Hydrogen in a hard spherical cage: large and small radius

Premises and conventions

I take one electron bound to a fixed unit positive charge at the centre of an impenetrable sphere. The motion is nonrelativistic. I use atomic units: lengths in bohr, energies in hartree, with E = 0 at the potential energy far from the charge in the absence of the wall. The cage radius is R, and ψ = 0 at r = R.

For angular momentum l the radial operator contains the positive term l(l+1)/(2r²). Dropping this term lowers the energy of every radial trial function, so the ground level has l = 0. With u = rψ the problem is

−½u″ − u/r = E u,  u(0) = 0,  u(R) = 0.   (1)

I want the lowest E(R) for R → ∞ and for R → 0, and the radius at which it passes through zero.

E(R) falls strictly as R grows. A ground function of the smaller cage, extended by zero, is an admissible trial function in the larger one, so the energy cannot rise. Equality would make the extended function an eigenfunction. But it vanishes on an interval, and uniqueness for the differential equation would then make it vanish everywhere. Hence the inequality is strict.

1. A distant wall: an equation for the shift

The free ground state has E₀ = −1/2 and u₀ = 2r e^(−r), normalised so that ∫₀^∞ u₀² dr = 1. It has no zero for r > 0, so I may divide by it. I write

E = E₀ + δ,  u = u₀ f,  f(0) = 1.

Here u is the solution of the differential equation in (1) that vanishes at the origin, scaled to have the same slope there as u₀. Inserting the product, and using the equation for u₀, I get

−½(2u₀′f′ + u₀f″) = δ u₀f.

Multiplication by −2u₀ turns the left side into a total derivative:

(u₀² f′)′ = −2δ u₀² f.   (2)

Since u₀²f′ = u₀u′ − u u₀′ vanishes at r = 0, two integrations give

f(r) = 1 − 2δ ∫₀^r ds/u₀(s)² ∫₀^s u₀(t)² f(t) dt.   (3)

Iterating (3) produces a series in δ:

f(r) = Σₖ (−δ)ᵏ Wₖ(r),  W₀ = 1,
Wₖ₊₁(r) = 2 ∫₀^r ds/u₀(s)² ∫₀^s u₀(t)² Wₖ(t) dt.

Every Wₖ is nonnegative and nondecreasing. With N(r) = ∫₀^r u₀² dt, the first one is

W₁(r) = 2 ∫₀^r N(s)/u₀(s)² ds.   (4)

Near the origin N/u₀² tends to r/3, so this integral converges at its lower end.

To control the series I define the average of a function g over (0, s) with weight u₀²:

⟨g⟩ₛ = (1/N(s)) ∫₀^s u₀² g dt.

The recursion then reads

Wₖ₊₁(r) = ∫₀^r W₁′(s) ⟨Wₖ⟩ₛ ds.

Because Wₖ is nondecreasing, ⟨Wₖ⟩ₛ ≤ Wₖ(s). Induction gives Wₖ ≤ W₁ᵏ/k!, so the series converges for every δ.

I also need a sharper bound. Let A(s) = ⟨W₁⟩ₛ, which increases with s. Suppose Wₖ ≤ W₁Aᵏ⁻¹, which holds for k = 1. Then

⟨Wₖ⟩ₛ ≤ A(s)ᵏ⁻¹ ⟨W₁⟩ₛ = A(s)ᵏ ≤ A(r)ᵏ  for s ≤ r,

and the recursion gives Wₖ₊₁(r) ≤ W₁(r)A(r)ᵏ. The induction closes.

2. Locating the lowest root

Since u₀(R) > 0, the wall condition is f(R) = 0. From here on W₁ and A are taken at R. I put δ = t/W₁ and η = A/W₁. For 0 ≤ t ≤ 2 and η ≤ 1/4, the bound on Wₖ gives

f(R) = 1 − t + ρ,  |ρ| ≤ t²η/(1 − tη) ≤ 8η.

For δ ≤ 0 every term of the series is nonnegative and the first is 1, so there is no root. For 0 ≤ t < 1 − 8η the function is positive. If η < 1/8, it is negative at t = 2. The smallest root therefore exists and satisfies |t − 1| ≤ 8η:

δ = (1/W₁)[1 + O(A/W₁)].   (5)

For hydrogen I need the size of η. Direct integration gives

N(r) = 1 − e^(−2r)(1 + 2r + 2r²).

Therefore

W₁(R) = ½ ∫₀^R (e^(2r) − 1 − 2r − 2r²)/r² dr.   (6)

The exponential term dominates at large R, and W₁ approaches e^(2R)/(4R²) in ratio. Then u₀²W₁ → 1, so A/R → 1. It follows that η = O(R³e^(−2R)), which tends to zero, and (5) applies.

The same estimate simplifies W₁. Replacing N by 1 and the lower limit by any fixed c > 0 changes (6) by O(R), which is a relative change O(R³e^(−2R)). This leaves

δ = [1 + O(R³e^(−2R))] / (2 ∫_c^R dr/u₀²).   (7)

The function in (7) must be the normalised free function. Its normalisation is what sets N(∞) = 1.

3. Evaluating the large-radius shift

The integral in (7) is dominated by its upper end. Integration by parts gives

∫_c^R e^(2r) r^(−n) dr = e^(2R)/(2Rⁿ) + (n/2) ∫_c^R e^(2r) r^(−n−1) dr + constant.

I apply this for n = 2, 3 and 4. The remaining integral, with r^(−5), is O(e^(2R)R^(−5)) by l'Hôpital's rule. Thus

2 ∫_c^R dr/u₀² = ½ ∫_c^R e^(2r)/r² dr
= [e^(2R)/(4R²)] [1 + 1/R + 3/(2R²) + O(R⁻³)].

For the reciprocal of the bracket, the coefficient of 1/R is −1 and that of 1/R² is 1 − 3/2 = −1/2. Hence

E(R) = −1/2 + 4R²e^(−2R)[1 − 1/R − 1/(2R²) + O(R⁻³)],  R → ∞.   (8)

The shift is positive, as the monotonicity of E(R) requires. It is also smaller than any inverse power of R, so an expansion of E(R) in powers of 1/R would return −1/2 and miss the wall altogether.

For numerical use I also want (6) in closed form. Integrating the part (e^(2r) − 1 − 2r)/r² by parts leaves ∫₀^R (e^(2r) − 1)/r dr = Ei(2R) − ln(2R) − γ, where Ei is the exponential integral and γ is Euler's constant. The result is

W₁(R) = Ei(2R) − ln(2R) − γ − (e^(2R) − 1)/(2R) + 1 − R.   (9)

4. A small cage

Now I scale the cage to unit size, r = Rx, and set ε = R²E. Equation (1) becomes

−½χ″ − (R/x)χ = εχ,  χ(0) = χ(1) = 0.   (10)

The radius has become the coupling constant of the Coulomb term. At R = 0 the lowest normalised solution is χ₀ = √2 sin πx with ε = π²/2, a simple and isolated eigenvalue.

A power series in R needs justification because 1/x is unbounded. With L² norms on (0, 1), Hardy's inequality for functions vanishing at the origin gives

‖χ/x‖² ≤ 4‖χ′‖² = 4⟨χ, −χ″⟩ ≤ 4‖χ‖ ‖χ″‖ ≤ 4a‖χ″‖² + ‖χ‖²/a

for every a > 0. The coefficient of ‖χ″‖² can be made as small as I like, so 1/x is bounded relative to the kinetic operator. The Kato–Rellich theorem for a simple isolated eigenvalue then makes ε analytic in R near R = 0. Its linear coefficient is the first-order expectation value −C, with

C = 2 ∫₀¹ sin²(πx)/x dx = ∫₀^(2π) (1 − cos t)/t dt = γ + ln 2π − Ci(2π),   (11)

where t = 2πx and Ci is the cosine integral. Numerically C = 2.4377. Dividing ε by R² gives

E(R) = π²/(2R²) − C/R + O(1),  R → 0.   (12)

The first two terms have a second meaning. They are the expectation value of the full energy in χ₀, so by the variational principle

E(R) ≤ π²/(2R²) − C/R  for every R > 0.   (13)

5. The radius of zero energy

At E = 0 equation (1) reads u″ = −2u/r. I use z = √(8r), for which dz/dr = 4/z. The equation becomes

u_zz − u_z/z + u = 0.

With u = z g(z) this turns into

g_zz + g_z/z + (1 − 1/z²)g = 0,

which is Bessel's equation of order one. The second solution Y₁ makes zY₁ tend to a nonzero constant at the origin, so u(0) = 0 excludes it. Up to a constant factor,

u(r) = √r J₁(√(8r)).   (14)

The wall must sit at a zero of this function. At the first positive zero j = 3.8317 of J₁ the solution has no interior node, so Sturm's oscillation theorem identifies it as the ground state. Hence

R₀ = j²/8 = 1.835 bohr.   (15)

By monotonicity E > 0 for R < R₀ and E < 0 for R > R₀. As a check against (13), the two-term bound vanishes at π²/(2C) = 2.024 bohr. This is larger than R₀, as an upper bound to a decreasing energy requires.

6. Illustration: a P donor in a Si nanocrystal

I model the donor as one electron and one unit positive charge at the centre of a spherical nanocrystal with a hard wall. The electron has a single isotropic effective mass m* = 0.3 mₑ, an assumed parameter. The relative permittivity is uniform, so the model has no image charges. I set it to κ = 11.7, the compiled static value for Si at 300 K (Ioffe Institute). Energies are measured from the conduction-band edge of the model.

The equation is (1) again, with the units

a* = 4πε₀κħ²/(m*e²) = 2.06 nm,
E* = ħ²/(m*a*²) = 59.6 meV.

Without a wall the level lies at −E*/2 = −29.8 meV. From (15), the caged level crosses the band edge at a nanocrystal radius of R₀a* = 3.79 nm. I evaluate one radius on each side.

Large side: a radius of 12 nm is R = 5.81 in units of a*. The terms displayed in (8) give an upward shift of 0.0584 meV, and 1/W₁ from (9) gives 0.0580 meV.

For comparison I solve (1) numerically. With E = −1/(2ν²) and u = r e^(−r/ν)M(y), y = 2r/ν, the radial equation becomes Kummer's equation

yM″ + (2 − y)M′ − (1 − ν)M = 0.

The wall condition is therefore M(1 − ν, 2, 2R/ν) = 0. The second s level in the cage cannot lie below its free value −1/8, so a root with 1 < ν < 2 belongs to the ground state. It gives a shift of 0.0583 meV. Both estimates agree with it to within one percent.

Small side: a radius of 2 nm is R = 0.969. The two terms of (12) put the level at 163 meV above the band edge.

Minimising the energy in (10) over combinations of the seven functions xᵏ(1 − x), k = 1 to 7, gives the lower variational bound 156 meV. The two-term value lies 4.7 percent above it.

In this model, shrinking the nanocrystal from the larger radius to the smaller one moves the donor level from below the band edge to above it.

The passage of the donor level through the band edge is plotted against the nanocrystal radius, with m* = 0.3 mₑ and κ = 11.7 held fixed, together with the displayed terms of (8) and (12). The variational level, from the same seven functions at every radius, crosses the edge at R₀a*. The large-radius form joins it on the right but falls far below it in small crystals, while the two-term form stays above it and levels off too high in large ones.

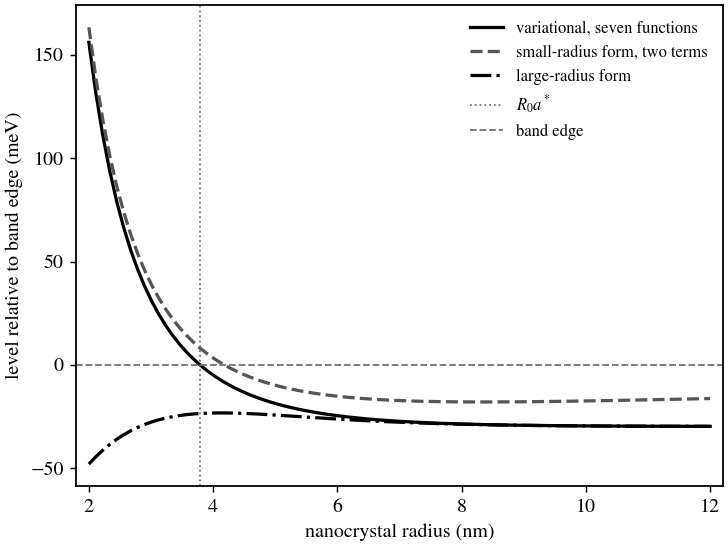

